Electronic leak of a Ca-doped ceria cell, inferred from its open-circuit voltage

PROBLEM

A disc of Ce₁₋ₓCaₓO₂₋ₓ with x = 0.10, thickness L = 1.00 mm and area A = 1.00 cm² separates two chambers. Face 1 is in O₂ at p₁ = 1.00 bar. Face 2 is in equilibrium with a Ni/NiO mixture, which fixes an unknown oxygen pressure p₂ < p₁. A reference cell with a purely ionic electrolyte joins the same two chambers. Voltages are the potential of lead 1 minus that of lead 2.

The following readings are made up for the exercise, so the inferred values describe the model sample. The standard uncertainties are independent; x, L, A and p₁ are taken as error-free.

Temperature: T = 1000 ± 2 K
Open-circuit voltage of the reference cell: E₀ = 772 ± 1 mV
Open-circuit voltage of the ceria cell: E = 741 ± 1 mV
O₂ flow through the disc at open circuit: N = 1.60 × 10⁻⁸ mol/s, with uncertainty 3 × 10⁻¹⁰ mol/s

Premises of the model: the disc is isothermal, and transport is steady and one-dimensional. Oxygen is an ideal gas. Oxide ions and electrons are the carriers, and they are in local equilibrium. Both electrodes are reversible and have leads of the same metal. The calcium fixes the density of oxygen vacancies, the electrons are dilute compared with the vacancies, and both mobilities are constant.

(a) Derive E and N in terms of the ionic conductivity σᵢ and the pressure P at which the electronic conductivity σₑ equals σᵢ.
(b) Infer p₂, P, σᵢ, the electronic conductivity σ₂ at face 2, and the vacancy diffusion coefficient.
(c) Derive how the errors of the readings carry through.
(d) Predict the highest voltage the cell can give when p₂ is lowered.

SOLUTION

(a) Voltage and oxygen flow

Let e be the elementary charge, k Boltzmann's constant, F Faraday's constant and U = kT/e. Inside the solid, the local pressure p is defined by the chemical potential of O₂, μ = μ₁ + kT ln(p/p₁).

Removing one lattice oxygen creates ½O₂, one vacancy and two electrons. At fixed vacancy density the law of mass action makes n²p^(1/2) constant, where n is the electron density. Hence σᵢ is constant and σₑ = σᵢ(P/p)^(1/4). The ionic transport number is

t = σᵢ/(σᵢ + σₑ) = p^(1/4)/(P^(1/4) + p^(1/4)).   (1)

Its values at the two faces are t₁ and t₂, with t₁ > t₂.

Let z run from face 2 (z = 0) to face 1 (z = L), and let a prime denote d/dz. With electrochemical potentials ηᵢ for O²⁻ and ηₑ for electrons, the electric current densities are

jᵢ = σᵢηᵢ′/(2e),   jₑ = σₑηₑ′/e.

Local equilibrium of ½O₂ + 2e⁻ ⇌ O²⁻ gives ηᵢ = 2ηₑ + μ/2. At open circuit jᵢ + jₑ = 0, and therefore

ηₑ′ = −tμ′/4,   jᵢ = σᵢ(1 − t)μ′/(4e).   (2)

The voltage between the leads is E = −[ηₑ(L) − ηₑ(0)]/e = (U/4)∫t d ln p, taken from p₂ to p₁. With s = p^(1/4), the integrand t d ln p becomes 4 ds/(P^(1/4) + s), so

E = (kT/e) ln[(P^(1/4) + p₁^(1/4))/(P^(1/4) + p₂^(1/4))].   (3)

The oxygen-rich side is positive. For the reference cell t = 1, which gives the Nernst voltage

E₀ = (U/4) ln(p₁/p₂).   (4)

In the steady state jᵢ is independent of z. Integrating the second part of (2) gives jᵢL = σᵢΔ, where Δ = E₀ − E. The current jᵢ is positive, so the negative ions move from face 1 to face 2. Each O₂ molecule takes up four electrons, whence

N = AσᵢΔ/(4FL).   (5)

(b) Inversion

Put u = exp(−E/U) and u₀ = exp(−E₀/U). Equation (4) gives p₂ = p₁u₀⁴. With y = (P/p₁)^(1/4), equation (3) reads y + u₀ = u(y + 1), which is linear in y. Thus

P = p₁[(u − u₀)/(1 − u)]⁴.   (6)

The solution is unique, and y is positive when 0 < E < E₀. The readings meet this condition. With U = 86.17 mV and Δ = 31 mV,

p₂ = 2.7 × 10⁻¹⁶ bar,
P = 9.6 × 10⁻¹⁸ bar,
σᵢ = 4FLN/(AΔ) = 1.99 S/m,
σ₂ = σᵢ(P/p₂)^(1/4) = 0.863 S/m.

Equation (1) gives 1 − t₁ = 5.6 × 10⁻⁵ and t₂ = 0.698. The ratio E/E₀ = 0.960 is the mean of t over ln p, and it exceeds the transport number at the Ni/NiO face.

Charge neutrality requires one vacancy per Ca atom. The cubic fluorite cell holds four cations, so the vacancy density is c = 4x/a³. The compiled lattice constant a = 5.411 Å (Stimac 2024), taken unchanged at T, gives c = 2.52 × 10²¹ cm⁻³. For independent vacancies of charge 2e, the Nernst–Einstein relation yields

D = σᵢkT/(4e²c) = 1.06 × 10⁻⁶ cm²/s.

(c) Propagation of errors

We work to first order in the errors δE₀, δE, δT and δN. Equation (4) gives

δ ln p₂ = (4/U)(−δE₀ + E₀ δT/T).   (7)

The differential of (3), written with (1), is

δE = E δT/T − (U/4)[t₂ δ ln p₂ + (t₁ − t₂) δ ln P].

Insert (7), abbreviate W = U(t₁ − t₂), and solve for the error of P:

δ ln P = (4/W)[t₂ δE₀ − δE + (E − t₂E₀) δT/T].   (8)

Equation (5) gives

δ ln σᵢ = δN/N − (δE₀ − δE)/Δ.   (9)

The errors (7) to (9) share the same readings, so they must be combined with their signs before squaring. From δ ln σ₂ = δ ln σᵢ + (δ ln P − δ ln p₂)/4 we obtain

δ ln σ₂ = δN/N + (t₁/W − 1/Δ) δE₀ − (1/W − 1/Δ) δE + [(E − t₁E₀)/W] δT/T.   (10)

The table lists the change of each logarithm, in per cent, when one reading is raised by its standard uncertainty. Because the readings are independent, the total is the root of the sum of squares.

Quantity | from E₀ | from E | from T | from N | total
ln p₂ | -4.6 | 0 | 7.2 | 0 | 8.5
ln P | 10.7 | -15.4 | 6.2 | 0 | 19.7
ln σᵢ | -3.2 | 3.2 | 0 | 1.9 | 4.9
ln σ₂ | 0.6 | -0.6 | -0.2 | 1.9 | 2.1

One standard uncertainty in ln P spans the range from 7.9 × 10⁻¹⁸ to 1.2 × 10⁻¹⁷ bar. As a check of the linearisation, raising and lowering E by 1 mV in (6) changes ln P by −0.156 and 0.152, against the linear magnitude 0.154. With a held fixed, δ ln D = δ ln σᵢ + δT/T, so D is uncertain by 4.9 per cent.

The covariance of two logarithms is the sum of the products of their entries in the four columns for the readings. Division by both totals gives a correlation coefficient of −0.86 between ln P and ln σᵢ. Reading E₀ alone too high, or E alone too low, raises the inferred P and lowers the inferred σᵢ.

Of the four quantities in the table, P has the largest relative uncertainty and σ₂ the smallest. The limit of a weak leak shows why. Equations (1), (3) and (4) combine to

Δ = U ln(t₁/t₂),   so that   W = Ut₁[1 − exp(−Δ/U)].

As P/p₂ → 0, t₁ and t₂ tend to 1 and W/Δ tends to 1. The voltage terms of (8) then approach 4(δE₀ − δE)/Δ, which grows without bound as the deficit vanishes. In the same limit Δ approaches U(P/p₂)^(1/4)(1 − u₀), and (5) becomes

N = Aσ₂U(1 − u₀)/(4FL).

Here σᵢ has dropped out, and the flow measures σ₂ directly. For the present readings the voltage terms in (10) partly cancel, leaving N as the largest source of error in σ₂.

(d) Highest voltage

Within the model, (3) rises monotonically as p₂ falls. For p₂ → 0 the Nernst voltage diverges, while E tends to

Eₘ = U ln[1 + (p₁/P)^(1/4)] = U ln[(1 − u₀)/(u − u₀)].

Its error is δEₘ = Eₘ δT/T − (Ut₁/4) δ ln P. After (8) is inserted and the two temperature terms are added, the contributions of E₀, E and T are -2.3, 3.3 and 0.3 mV. With O₂ at 1.00 bar on face 1 and T = 1000 K, the open-circuit voltage of the model cell is therefore bounded by

Eₘ = 844 ± 4 mV.

The ceria voltage follows the Nernst line while p₂ ≫ P, bends away around p₂ = P and levels off at Eₘ. The curves are (3) and (4) as functions of p₂, with T = 1000 K, p₁ = 1.00 bar and the inferred P = 9.6 × 10⁻¹⁸ bar held fixed. The Ni/NiO mixture lies near the start of the bend, where the gap between the curves is only Δ = 31 mV.

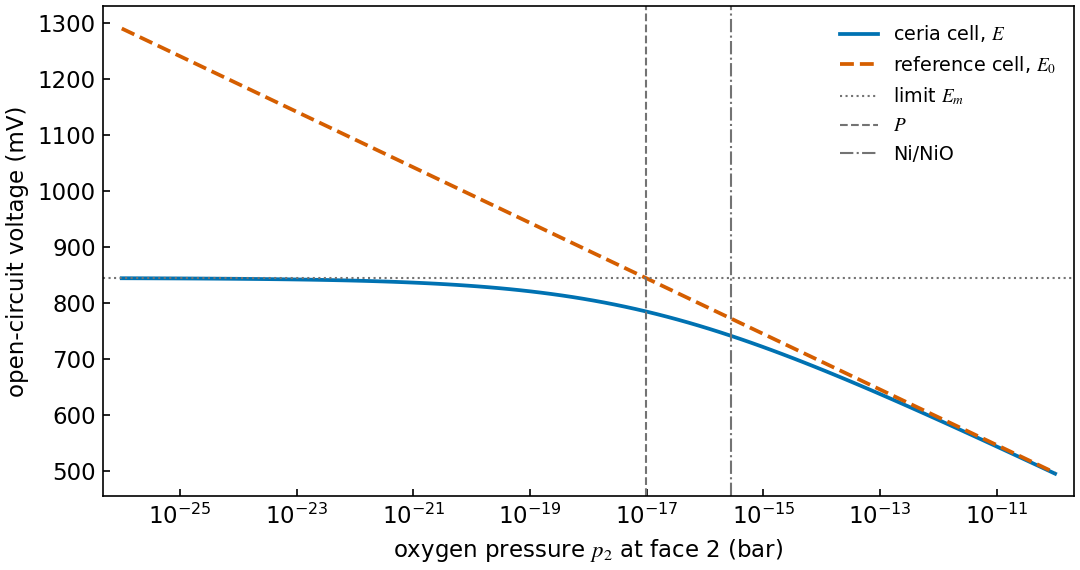

